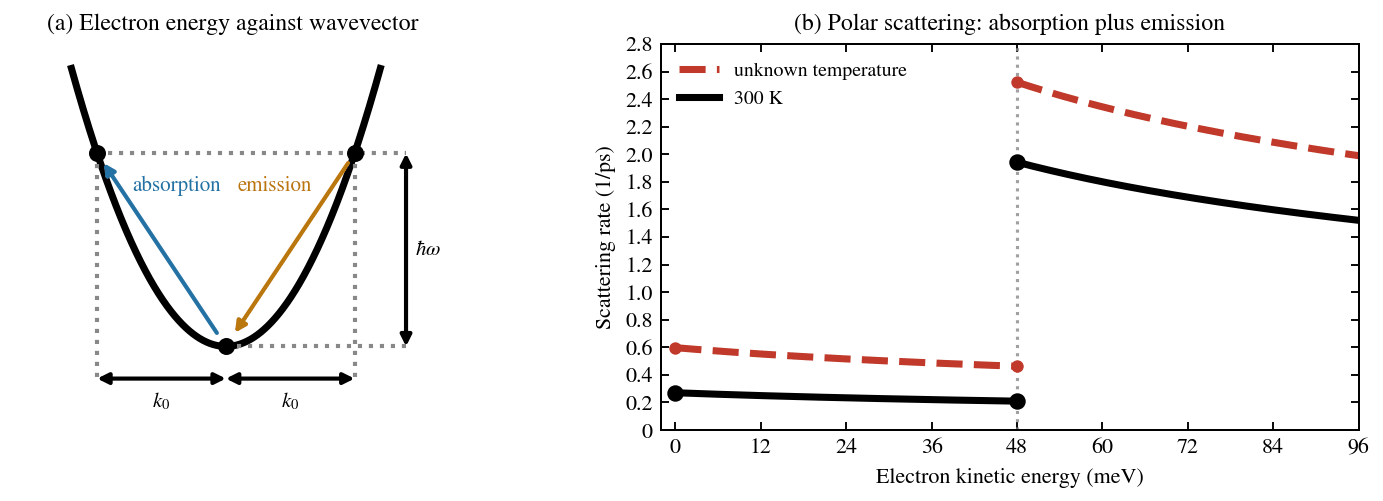

**Examiner:** These are golden-rule rates for an electron in a two-dimensional sheet, with rough parameters for monolayer MoS₂ between layers of boron nitride. Only one polar phonon mode acts, and the final states are empty. Both curves in panel (b) belong to the same sheet. What is the temperature of the red one?

**Student:** I need the phonon energy first. The curves break at the dotted line, where an electron has just enough energy to emit, so $\hbar\omega = 48$ meV. Left of the line there is only absorption, proportional to the phonon occupation $N$. To the right, emission is added, proportional to $N+1$.

**Examiner:** How does that give you a temperature?

**Student:** In equilibrium $(N+1)/N = e^{\hbar\omega/k_BT}$. If I divide an emission rate by an absorption rate and everything except the occupations cancels, then

$$T=\frac{\hbar\omega/k_B}{\ln(\text{ratio})},\qquad \frac{\hbar\omega}{k_B}=557\ \text{K}.$$

Absorption continues smoothly through the line, so the emission rate at threshold is the height of the jump. For red that is $2.52-0.46=2.06$ ps⁻¹. I divide by the absorption at the same electron energy, 0.46 ps⁻¹. The ratio is 4.5, and $T$ is about 370 K.

**Examiner:** You have a curve of known temperature beside it. Put that through the same procedure.

**Student:** The black jump is $1.94-0.21=1.73$ ps⁻¹. Divided by 0.21 it gives 8.2, whose logarithm is 2.11. That makes 264 K, and the legend says 300 K. So something besides the occupations has survived in my ratio.

**Examiner:** Look at the two slanted arrows in panel (a). Where does each begin and end?

**Student:** Emission starts one phonon energy up and ends at the band bottom. Absorption starts at the bottom and ends one phonon energy up. Both change the wavevector by $k_0$. But my absorbing electron was already at 48 meV. It goes up to 96 meV, and that arrow isn't in the drawing.

**Examiner:** Why should that matter?

**Student:** The coupling depends on the wavevector transfer $q$. The starting wavevector is $k_0$ and the final one is $\sqrt2\,k_0$, so with $\theta$ the angle between them,

$$q^2=k_0^2\,(3-2\sqrt2\cos\theta).$$

This exceeds $k_0^2$ whenever $\theta$ is more than 45°, which is three quarters of all directions. The sheet's own electrons screen short waves more strongly, so the average coupling is weaker there. That is why the absorption branch slopes down. The density of final states can't be the cause, because in a two-dimensional parabolic band it is constant.

**Examiner:** Then which point on the curve belongs with the jump?

**Student:** The dot at the far left, for the electron at rest. Its transfer has length $k_0$ whatever direction it leaves in, exactly as for emission at threshold. Black first: $1.73/0.27=6.4$, the logarithm is 1.86, and the temperature comes out at 300 K.

**Examiner:** And red?

**Student:** I keep the jump of 2.06 and divide by the height of the red dot at zero energy. The ratio is now 3.4, so $T$ is about 450 K.

**Examiner:** How far do you trust it?

**Student:** The left dot is the weak link, since it is the smaller number. Misreading it by 0.02 ps⁻¹ moves the answer by about 12 K.

**Examiner:** Suppose I had not told you that the sheets were the same. A colleague claims that red is also at 300 K, but in a material whose coupling is stronger by one constant factor. Can you exclude that?

**Student:** Yes. One factor would stretch the whole black curve vertically. From black to red the left dot more than doubles, so the jump would have to more than double too, to over 3.4 ps⁻¹. That wouldn't fit inside the frame. The actual jump grows by only about a fifth.

**Examiner:** Why does heating favour the low branch so much?

**Student:** Absorption needs phonons that are already there. Emission has a part that doesn't: the 1 in $N+1$. I can isolate it. The jump is proportional to $N+1$ and the left dot to $N$, with the same prefactor, so their difference is the spontaneous emission rate at threshold. For black it is $1.73-0.27=1.46$ ps⁻¹.

**Examiner:** What do you expect for red?

**Student:** The same number, if only the temperature has changed. Subtracting the red dot from the red jump does give it, within my reading accuracy. So the curve separates two unknowns: the ratio of jump to left dot gives the temperature, and their difference gives the strength of the coupling at $k_0$.

**Examiner:** Last question. If the electrons and the lattice were at different temperatures, which one would you have found?

**Student:** The temperature of the polar phonons. It entered only through $N$. The electrons' temperature would decide how many of them sit at each energy along the horizontal axis, but the curve gives the rate for one electron placed at that energy. With empty final states, heating the electrons alone would leave both branches where they are.